# How far does electro-osmotic drag keep a polymer suppressor out of the anolyte?

**Question.** I am modelling a plating cell for copper pillars. A cation-conducting membrane separates the anolyte from the catholyte, and the catholyte contains a high-molar-mass block copolymer suppressor. The anolyte starts without suppressor. The ionic current through the membrane runs from anolyte to catholyte and drags water with it, so the suppressor has to diffuse against a stream to reach the anode side.

I treat the suppressor as one neutral, non-reacting species. The operating conditions are:

| Quantity | Symbol | Value |
|---|---|---|
| current density through the membrane | $i$ | 20 mA/cm² |
| membrane area | $A$ | 700 cm² |
| membrane thickness | $L$ | 150 µm |
| anolyte volume | $V$ | 5000 cm³ |
| suppressor concentration in the catholyte | $C$ | 200 g/m³ |

The remaining quantities are assumed parameters of the model:

| Assumed parameter | Symbol | Value |
|---|---|---|
| water molecules dragged per elementary charge | $\xi$ | 3 |
| molar volume of water | $V_w$ | 18 cm³/mol |
| water volume fraction of the membrane | $\varphi$ | 0.3 |
| suppressor velocity due to drag, divided by pore-water velocity | $\chi$ | 0.5 |
| partition coefficient | $K$ | 0.05 |
| suppressor diffusion coefficient in the membrane | $D$ | 10⁻¹¹ m²/s |

Here $K$ is the suppressor mass per total membrane volume divided by its mass per solution volume, at equilibrium across a membrane face. Both solutions are well mixed right up to the membrane. Dosing and bleeding hold $C$ constant. The anolyte volume is held constant by adding suppressor-free electrolyte, and the anode neither consumes nor adsorbs suppressor.

1. Which velocity belongs in the Péclet number, and what is its value?
2. How fast does suppressor leak into the fresh anolyte, with the current on and with it off?
3. Does the drag merely delay the contamination, or does it limit the final level? What is the level after 30 days of continuous plating?
4. What current density would bring the final level down to 5 g/m³?
5. Suppose ageing cuts some chains into fragments with an assumed diffusion coefficient of 4 × 10⁻¹¹ m²/s, with $K$ and $\chi$ unchanged. How well does the drag hold those back?

---

**Answer.** The drag does both: it slows the leak and it limits the final level. With $v$ the drag velocity of the *suppressor* inside the membrane and $\mathrm{Pe}=vL/D$, the two results are

$$J_0=\frac{KvC}{e^{\mathrm{Pe}}-1},\qquad C_\infty=C\,e^{-\mathrm{Pe}},$$

where $J_0$ is the leakage per area into suppressor-free anolyte and $C_\infty$ is the final anolyte concentration. For your data the final level is 12.2 g/m³. The derivation follows your five questions.

## 1. The velocity and the Péclet number

A current density $i$ carries $i/F$ moles of elementary charge per area and time, with $F$ the Faraday constant. Each elementary charge brings $\xi$ water molecules, so the volume of water crossing unit membrane area per time is

$$q=\frac{\xi V_w i}{F}.$$

This gives $q=$ 1.12 × 10⁻⁷ m/s. It is a volume flux referred to the whole membrane area. The water occupies a fraction $\varphi$ of the membrane, so its mean velocity in the pores is $q/\varphi=$ 3.73 × 10⁻⁷ m/s. The suppressor is carried at a fraction $\chi$ of that velocity:

$$v=\frac{\chi q}{\varphi}=\frac{\chi\,\xi V_w i}{\varphi F}.$$

Hence $v=$ 1.87 × 10⁻⁷ m/s. This is the velocity that belongs with a concentration $c$ counted per *total* membrane volume, because the drag flux is then $vc$. The Péclet number is

$$\mathrm{Pe}=\frac{vL}{D}=\frac{(\text{m/s})\,(\text{m})}{\text{m}^2/\text{s}},$$

which is dimensionless, with the value $\mathrm{Pe}=$ 2.80.

The choice of velocity matters because $\mathrm{Pe}$ sits in an exponent. Putting $q$ in place of $v$ would give a Péclet number of 1.68 and a final level of 37.3 g/m³, instead of 12.2 g/m³.

## 2. The leakage rate

### Flux through the membrane

Let $x$ run from the anolyte face, $x=0$, to the catholyte face, $x=L$. The water moves towards positive $x$. Count the leakage $J$ as positive when suppressor moves towards the anolyte, that is, towards negative $x$. A neutral species has no migration term, so diffusion and drag give

$$J=D\frac{dc}{dx}-vc .$$

In the steady state $J$ is the same at every $x$. Partition equilibrium at the faces sets

$$c(0)=KC_a,\qquad c(L)=KC,$$

where $C_a$ is the anolyte concentration. Multiply the flux equation by $e^{-vx/D}/D$. The right-hand side becomes a total derivative:

$$\frac{d}{dx}\left(c\,e^{-vx/D}\right)=\frac{J}{D}\,e^{-vx/D}.$$

Integrating from 0 to $L$ gives

$$KC\,e^{-\mathrm{Pe}}-KC_a=\frac{J}{v}\left(1-e^{-\mathrm{Pe}}\right).$$

Solving for $J$ and multiplying numerator and denominator by $e^{\mathrm{Pe}}$,

$$J=Kv\,\frac{C-C_a\,e^{\mathrm{Pe}}}{e^{\mathrm{Pe}}-1}.$$

For fresh anolyte, $C_a=0$, this is the $J_0$ stated at the top.

### Numbers with the current on

The product $KvC$ has units (m/s)(g/m³) = g/(m² s), so

$$J_0=\frac{KvC}{e^{\mathrm{Pe}}-1}$$

equals 1.21 × 10⁻⁷ g/(m² s). Over the whole membrane, $AJ_0$ amounts to 0.732 mg per day.

A look at the catholyte face shows where the small number comes from. There $c=KC$, and the drag carries suppressor back out at the rate $KvC=$ 1.866 × 10⁻⁶ g/(m² s). Diffusion carries it in at the rate

$$D\left.\frac{dc}{dx}\right|_{L}=J_0+KvC=\frac{KvC}{1-e^{-\mathrm{Pe}}},$$

which is 1.987 × 10⁻⁶ g/(m² s). The leakage is the difference between these two opposing fluxes.

### Numbers with the current off

As $v\to0$, $e^{\mathrm{Pe}}-1\to vL/D$, and the leakage becomes ordinary diffusion:

$$J_{\text{off}}=\frac{KDC}{L}.$$

Its value is 6.67 × 10⁻⁷ g/(m² s), or 4.03 mg per day over the membrane. The ratio of the two rates depends on the Péclet number alone:

$$\frac{J_0}{J_{\text{off}}}=\frac{\mathrm{Pe}}{e^{\mathrm{Pe}}-1}=\left[\int_0^1 e^{\mathrm{Pe}\,s}\,ds\right]^{-1}.$$

The integrand grows with $\mathrm{Pe}$ at every $s>0$, so the ratio falls steadily as the drag increases. Here it is 0.182: plating reduces the leakage to less than a fifth of its value at rest.

The sign of $v$ is essential. If the water moved towards the anolyte at the same speed, replacing $v$ by $-v$ would give $KvC/(1-e^{-\mathrm{Pe}})$, which is larger than $J_0$ by the factor $e^{\mathrm{Pe}}=$ 16.4.

## 3. The anolyte over time

### The final level

The anolyte has constant volume, its make-up contains no suppressor, and the anode removes none. The membrane flux is then the one term in the suppressor balance:

$$V\frac{dC_a}{dt}=AJ=AKv\,\frac{C-C_a\,e^{\mathrm{Pe}}}{e^{\mathrm{Pe}}-1}.$$

The right-hand side vanishes at

$$C_\infty=C\,e^{-\mathrm{Pe}}.$$

At this level diffusion towards the anolyte and drag towards the catholyte cancel at every point of the membrane. The partition coefficient has dropped out: it sets how fast the level is reached, and the Péclet number sets the level itself. With your data, $C_\infty$ is 6.09 percent of the catholyte concentration, or 12.2 g/m³.

### The approach to it

The balance is linear in $C_a$. Starting from $C_a(0)=0$, its solution is

$$C_a(t)=C\,e^{-\mathrm{Pe}}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{V\left(1-e^{-\mathrm{Pe}}\right)}{AKv}.$$

The units of $\tau$ are m³/(m² · m/s) = s. Its value is 7.19 × 10⁶ s, or 83.2 days. After 30 days the anolyte therefore contains 3.69 g/m³.

Multiplying the initial leakage by the elapsed time would give 4.39 g/m³. That is higher, because the actual leakage falls as $J_0e^{-t/\tau}$ while the anolyte fills.

The curve for 20 mA/cm² levels off far below the one for zero current, which is still climbing at the end of the period shown. Plotted is the anolyte concentration $C_a(t)$ with the current off, at 10 mA/cm² and at 20 mA/cm², with the catholyte held at 200 g/m³ and all other parameters as in your tables. A higher current density lowers both the initial slope and the final level.

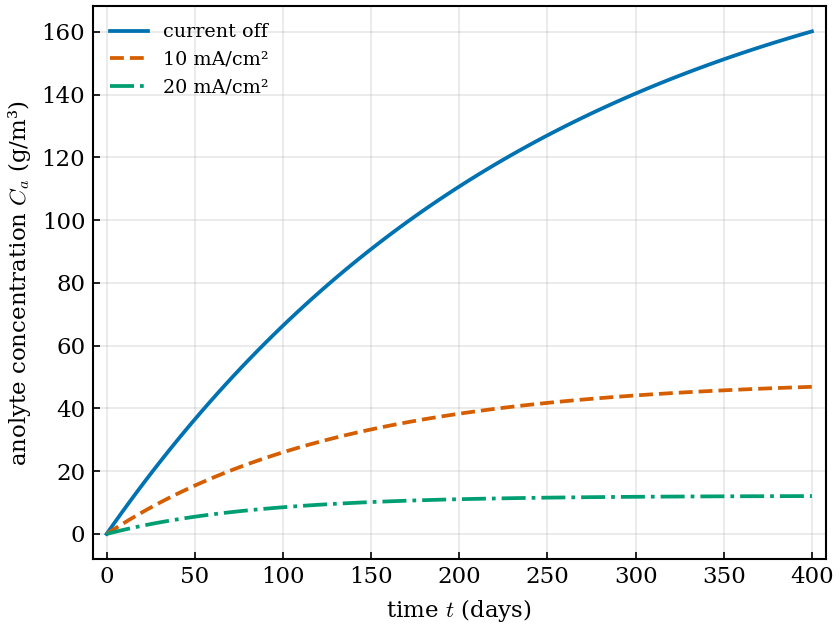

### Why the steady flux may be used

The balance uses a steady membrane profile although $C_a$ changes. Two comparisons support this. First, a deviation $\delta c$ from the steady profile, with the face concentrations fixed, obeys

$$\frac{\partial\,\delta c}{\partial t}=D\frac{\partial^2\delta c}{\partial x^2}-v\frac{\partial\,\delta c}{\partial x}.$$

Its modes are

$$\delta c_n=e^{vx/2D}\sin\frac{n\pi x}{L}\;e^{-\lambda_n t},\qquad \lambda_n=\frac{n^2\pi^2D}{L^2}+\frac{v^2}{4D},$$

with $n=1,2,\dots$ The slowest one decays with the time constant $1/\lambda_1=$ 190 s, less than a thousandth of $\tau$.

Second, the steady concentration in the membrane nowhere exceeds $KC$, so the membrane holds at most $AKCL=$ 0.105 mg. This is less than a hundredth of the 60.9 mg that the anolyte finally contains.

### The make-up has to be free of suppressor

The drag removes water from the anolyte at the rate $qA$, which is 677 cm³ per day. Constant volume means that this much electrolyte is added. If it were taken from the catholyte, it would bring in suppressor at the rate $qC$ per membrane area, and the steady balance $J+qC=0$ would read

$$qC=Kv\,\frac{C_a-C\,e^{-\mathrm{Pe}}}{1-e^{-\mathrm{Pe}}}.$$

With $q/v=\varphi/\chi$, the resulting level is

$$C_a=C\left[e^{-\mathrm{Pe}}+\frac{\varphi}{\chi K}\left(1-e^{-\mathrm{Pe}}\right)\right].$$

For your parameters this is 11.3 times the catholyte concentration. Suppressor accumulates in the anolyte until its outflow through the membrane equals the inflow with the make-up. The protection described by $C\,e^{-\mathrm{Pe}}$ therefore rests on the suppressor-free make-up in your statement.

## 4. The current density for a lower final level

Call the target level $C^*$. Setting $C\,e^{-\mathrm{Pe}}=C^*$ requires $\mathrm{Pe}=\ln(C/C^*)$, which is 3.69 here. Since $v$ is proportional to $i$, inserting the expression from part 1 gives

$$i^*=\frac{\varphi F D}{\chi\,\xi V_w L}\,\ln\frac{C}{C^*}.$$

The units of the prefactor are (C/mol)(m²/s)/[(m³/mol)(m)] = C/(m² s) = A/m². The result is $i^*=$ 26.4 mA/cm², compared with your present 20 mA/cm². This takes $\xi$, $\varphi$, $\chi$ and $D$ as independent of current density.

The same Péclet number can be reached at the present current density with a thicker membrane, because $\mathrm{Pe}$ contains the product $iL$. If the other membrane parameters stay the same, the thickness required is

$$L^*=L\,\frac{\ln(C/C^*)}{\mathrm{Pe}},$$

or 198 µm.

## 5. Fragments of the polymer

The fragments have the same $v$, since $\chi$ is unchanged, but a diffusion coefficient $D_f$ four times as large. Their Péclet number is

$$\mathrm{Pe}_f=\frac{vL}{D_f}=\frac{\mathrm{Pe}}{4},$$

which is 0.700. Without loss at the anode, their anolyte level tends to a fraction $e^{-\mathrm{Pe}_f}=$ 0.497 of their catholyte level. For the intact polymer this fraction is 0.0609.

At equal catholyte concentrations, the leakage into fresh anolyte differs by the factor

$$\frac{J_f}{J_0}=\frac{e^{\mathrm{Pe}}-1}{e^{\mathrm{Pe}/4}-1}.$$

This is 15.2. With the current off, the factor would be $D_f/D=4$. With the drag present, the two leakages thus differ by a larger factor than with diffusion alone.

## Summary of the results

| Result | Value |
|---|---|
| Péclet number of the intact suppressor | 2.80 |
| initial leakage, current on | 0.732 mg per day |
| initial leakage, current off | 4.03 mg per day |
| anolyte level after 30 days of plating | 3.69 g/m³ |
| final anolyte level | 12.2 g/m³ |
| current density for a final level of 5 g/m³ | 26.4 mA/cm² |
| final anolyte-to-catholyte ratio for fragments | 0.497 |

These values belong to the model cell with the assumed membrane and polymer parameters listed in the question.